# Steady terrace ratio of alternating steps on Si(001)

**Student:** On Si(001) miscut toward [110], all steps have the same height and all terraces receive the same SiH₄. Equal terrace widths should follow from symmetry.

**Lecturer:** The symmetry you need is missing. Each silicon atom has four tetrahedral bonds, two pointing up and two pointing down, and the vertical plane of the upper pair is perpendicular to that of the lower pair. Take an atom and a neighbour one layer below. The bond between them is a lower bond of the first and an upper bond of the second. The upper bonds of the second atom therefore lie in a plane turned by a quarter turn from those of the first. Two layers down, the original orientation returns.

With steps one layer high, the terraces thus alternate between two types, 1 and 2. A step along $[1\bar{1}0]$ meets the bonds of the two types differently, so nothing forces the two types to share their atoms between their steps in the same way.

**Student:** Then state what you assume about the sharing.

**Lecturer:** These are the premises.

1. The steps are straight, parallel and one layer high. The staircase descends along $+x$, which is [110].
2. SiH₄ leaves the same net number of silicon atoms per area and time on both terrace types. None desorbs, and no islands nucleate.
3. The number of adatoms stored on a terrace is neglected, so arrivals and captures balance at each instant.
4. Adatoms do not cross a step without being captured, and captured atoms do not detach.
5. Terrace type $i$ gives a fraction $f_i$ of its atoms to its ascending step and $1-f_i$ to its descending step, with $0<f_i<1$. The fractions do not depend on the terrace widths.

The ascending step of a terrace is the one where the surface rises to the next terrace. Here it is the left edge.

## The steady ratio

**Student:** Which step gets what?

**Lecturer:** Let step $a$ be the left edge of terrace 1 and step $b$ its right edge. Terrace 2 lies to the right of $b$, and the pattern repeats. The widths are $L_1$ and $L_2$. As a clock I use $\tau$, the number of atomic layers deposited. During $d\tau$, a terrace of width $L$ receives, per unit step length, enough atoms to fill a strip of width $L\,d\tau$ in one layer.

Step $a$ is the ascending step of terrace 1 and the descending step of a terrace 2. Step $b$ is the ascending step of terrace 2 and the descending step of terrace 1. If all pairs are identical,

$$\frac{da}{d\tau}=f_1L_1+(1-f_2)L_2,\qquad \frac{db}{d\tau}=f_2L_2+(1-f_1)L_1 .$$

Both steps advance toward $+x$. Since $L_1=b-a$, subtraction gives

$$\frac{dL_1}{d\tau}=-(2f_1-1)L_1+(2f_2-1)L_2 .$$

Write $g_i=2f_i-1$, which lies between $-1$ and $1$. The steady state requires $g_1L_1=g_2L_2$. For $g_1\neq0$ this is

$$\boxed{\frac{L_1}{L_2}=\frac{g_2}{g_1}=\frac{2f_2-1}{2f_1-1}}$$

**Student:** That looks upside down. Take both $g_i$ positive. If terrace 1 is better at feeding its ascending step, why does it end up narrower?

**Lecturer:** Follow the edge that moves. The ascending step of terrace 1 is its left edge, and it advances to the right, into terrace 1. Atoms given to that step shrink the terrace. Atoms given to the descending step push the right edge away and widen it. When both $g_i$ are positive, a larger $f_1$ therefore strengthens the shrinking term $-g_1L_1$, and balance is reached at a smaller ratio $L_1/L_2$.

**Student:** And if the ratio comes out negative?

**Lecturer:** Then there is no steady state with two positive widths. Suppose $g_1>0>g_2$. Both terms of $dL_1/d\tau$ are negative. With the pair width $\Lambda=L_1+L_2$,

$$\frac{dL_1}{d\tau}\le-\min(|g_1|,|g_2|)\,\Lambda ,$$

so terrace 1 vanishes after a finite deposit and its two steps meet. With the signs exchanged, terrace 2 vanishes. A finite, positive and definite ratio therefore needs $g_1g_2>0$. If both $g_i$ are zero, every division of $\Lambda$ is steady and the ratio is undetermined.

## Stability of identical pairs

**Student:** A steady state can still be one that the surface runs away from.

**Lecturer:** Test it first with identical pairs. Adding the two step equations gives $d(a+b)/d\tau=\Lambda$. The pair width $\Lambda$ itself is constant, because each pair repeats the same motion. Insert $L_2=\Lambda-L_1$:

$$\frac{dL_1}{d\tau}=-(g_1+g_2)L_1+g_2\Lambda .$$

For $g_1+g_2\neq0$ the solution is

$$L_1(\tau)=L_1^*+\left[L_1(0)-L_1^*\right]e^{-(g_1+g_2)\tau},\qquad L_1^*=\frac{g_2}{g_1+g_2}\Lambda .$$

Deviations decay if $g_1+g_2>0$, which is $f_1+f_2>1$. They grow if $f_1+f_2<1$.

**Student:** So there are two separate conditions: equal signs, and a sum above one.

**Lecturer:** Yes, and together they say something simpler. Two numbers of equal sign with a positive sum are both positive. A stable steady state needs $f_1>1/2$ and $f_2>1/2$: each terrace type must favour its ascending step. If both fractions lie below $1/2$, the ratio is still positive, but any deviation from it grows until one terrace vanishes.

## Stability when the pairs differ

**Student:** You forced every pair to do the same thing. Neighbouring pairs could drift apart while your test sees nothing.

**Lecturer:** Then let them differ. Number the pairs by $j$ down the staircase, with widths $x_j$ for type 1 and $y_j$ for type 2. The same bookkeeping gives

$$\frac{dx_j}{d\tau}=-g_1x_j+f_2y_j-(1-f_2)y_{j-1},$$

$$\frac{dy_j}{d\tau}=-g_2y_j+f_1x_{j+1}-(1-f_1)x_j .$$

These equations are linear, so deviations from the steady widths obey them too. On a periodic train of pairs, every deviation is a sum of modes $x_j=Xe^{iqj+\lambda\tau}$, $y_j=Ye^{iqj+\lambda\tau}$, apart from possible factors of $\tau$ at a repeated root, which do not alter decay when $\operatorname{Re}\lambda<0$. The rates $\lambda$ are the eigenvalues of

$$M=\begin{pmatrix}-g_1 & f_2-(1-f_2)e^{-iq}\\ f_1e^{iq}-(1-f_1) & -g_2\end{pmatrix}.$$

Set $s=(g_1+g_2)/2=f_1+f_2-1$. The trace is $-2s$. The determinant is

$$D=g_1g_2+f_2(1-f_1)+f_1(1-f_2)-f_1f_2e^{iq}-(1-f_1)(1-f_2)e^{-iq}.$$

With $f_i=(1+g_i)/2$, the products are

$$f_1f_2=\frac{1+g_1g_2}{4}+\frac s2,\qquad (1-f_1)(1-f_2)=\frac{1+g_1g_2}{4}-\frac s2,$$

$$f_2(1-f_1)+f_1(1-f_2)=\frac{1-g_1g_2}{2}.$$

Hence

$$D=\frac{1+g_1g_2}{2}(1-\cos q)-i\,s\sin q,\qquad \lambda_\pm=-s\pm\sqrt{s^2-D}.$$

**Student:** A complex square root. How do you read a sign from that?

**Lecturer:** Take $s>0$ and write $\sqrt{s^2-D}=u+iv$ with $u\ge0$. Both modes decay exactly when $u<s$. If $u=0$, this holds at once. If $u>0$, squaring gives $u^2-v^2=s^2-\operatorname{Re}D$ and $2uv=-\operatorname{Im}D$. Eliminate $v$:

$$u^2-\frac{(\operatorname{Im}D)^2}{4u^2}=s^2-\operatorname{Re}D .$$

The left side increases with $u$. So $u<s$ holds exactly when the right side is smaller than the value of the left side at $u=s$, which means

$$\operatorname{Re}D-\frac{(\operatorname{Im}D)^2}{4s^2}>0 .$$

Insert $D$ and use $\sin^2q=(1-\cos q)(1+\cos q)$:

$$\operatorname{Re}D-\frac{(\operatorname{Im}D)^2}{4s^2}=(1-\cos q)\left[\frac{g_1g_2}{2}+\frac{1-\cos q}{4}\right].$$

For $g_1g_2>0$ this is positive at every $q$ that is not a multiple of $2\pi$. Equal signs and $f_1+f_2>1$ thus make all these modes decay.

**Student:** And at $q=0$ the expression is zero. Have I found the hole?

**Lecturer:** You have found the miscut. At $q=0$, $D=0$ and the rates are $0$ and $-2s=-(g_1+g_2)$. The second is the decay we had for identical pairs. The first belongs to $g_1X=g_2Y$, a change of both widths at the steady ratio. That changes $\Lambda$, and hence the mean inclination. A fixed miscut excludes it.

If $s<0$, the two rates at $q=0$ include $-2s>0$, so the steady state is unstable whatever the other modes do.

## A model for the fractions

**Student:** Everything rests on $f_i$ not depending on width. Give me one mechanism that does this.

**Lecturer:** Let diffusion across a terrace be so fast compared with attachment that the adatom density $n_i$ is uniform on it. The captures per unit step length are $\kappa_i^{\uparrow}n_i$ at the ascending step and $\kappa_i^{\downarrow}n_i$ at the descending step. Their ratio does not contain $L_i$, and

$$f_i=\frac{\kappa_i^{\uparrow}}{\kappa_i^{\uparrow}+\kappa_i^{\downarrow}} .$$

Let both coefficients be thermally activated with equal prefactors. Let $\Delta_i$ be the barrier at the descending step minus the barrier at the ascending step. Then

$$f_i=\frac{1}{1+e^{-\Delta_i/k_BT}},\qquad g_i=2f_i-1=\tanh\frac{\Delta_i}{2k_BT},$$

and the steady ratio becomes

$$\frac{L_1}{L_2}=\frac{\tanh(\Delta_2/2k_BT)}{\tanh(\Delta_1/2k_BT)} .$$

In this model, the stable steady state needs $\Delta_1>0$ and $\Delta_2>0$.

## Numerical illustration

**Student:** Put in the wafer: SiH₄ at 650 °C, miscut 0.5° toward [110].

**Lecturer:** Since 0 °C is 273.15 K, the temperature is 923.15 K. I assume a step height $h$ = 0.14 nm and barrier differences $\Delta_1$ = 0.10 eV and $\Delta_2$ = 0.03 eV. The results belong to this model.

A pair of terraces descends by $2h$, so $\Lambda=2h/\tan\theta$ for miscut angle $\theta$. The formulas give:

| Quantity | Value |
|---|---|
| $f_1$ | 0.779 |
| $f_2$ | 0.593 |
| $\Lambda$ | 32.1 nm |
| $L_1/L_2$ | 0.335 |
| $L_1$ | 8.04 nm |
| $L_2$ | 24.0 nm |

Both fractions exceed $1/2$, so the steady state exists and is stable.

**Student:** Check that the steps really keep pace.

**Lecturer:** Per deposited layer, step $a$ advances by $f_1L_1+(1-f_2)L_2$ = 16.0 nm and step $b$ by $f_2L_2+(1-f_1)L_1$ = 16.0 nm. Both equal $\Lambda/2$, as they must, because the two advances are equal and add up to $\Lambda$.

**Student:** And if growth starts from my equal terraces?

**Lecturer:** With identical pairs, the deviation falls by a factor $e$ over $1/(g_1+g_2)$ = 1.35 layers. After two layers, $L_1$ has gone from 16.0 nm to 9.85 nm. A modulation that repeats every 10 pairs has $q=2\pi/$10. Its slower part, with rate $\lambda_+$, needs 64.3 layers for the same factor. It decays more slowly than the common deviation, but it does decay. Your equal terraces are a possible starting point; under these premises the surface leaves them for the ratio $L_1/L_2$ = 0.335.

The two terrace widths part fastest at the start of growth. The curves show $L_1$ and $L_2$ against the number of deposited layers $\tau$ for identical pairs that begin with equal terraces, at 650 °C and a miscut of 0.5°, with $h$ = 0.14 nm, $\Delta_1$ = 0.10 eV and $\Delta_2$ = 0.03 eV. Terrace 1 narrows and terrace 2 widens, and both level off toward the marked steady widths.

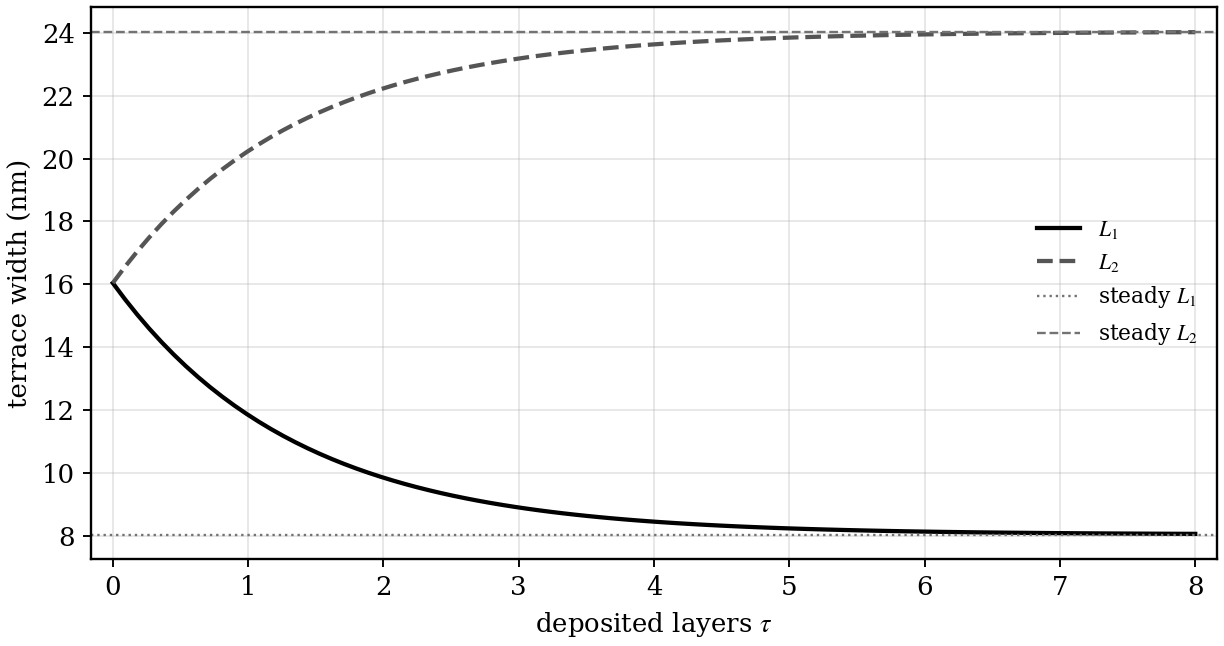

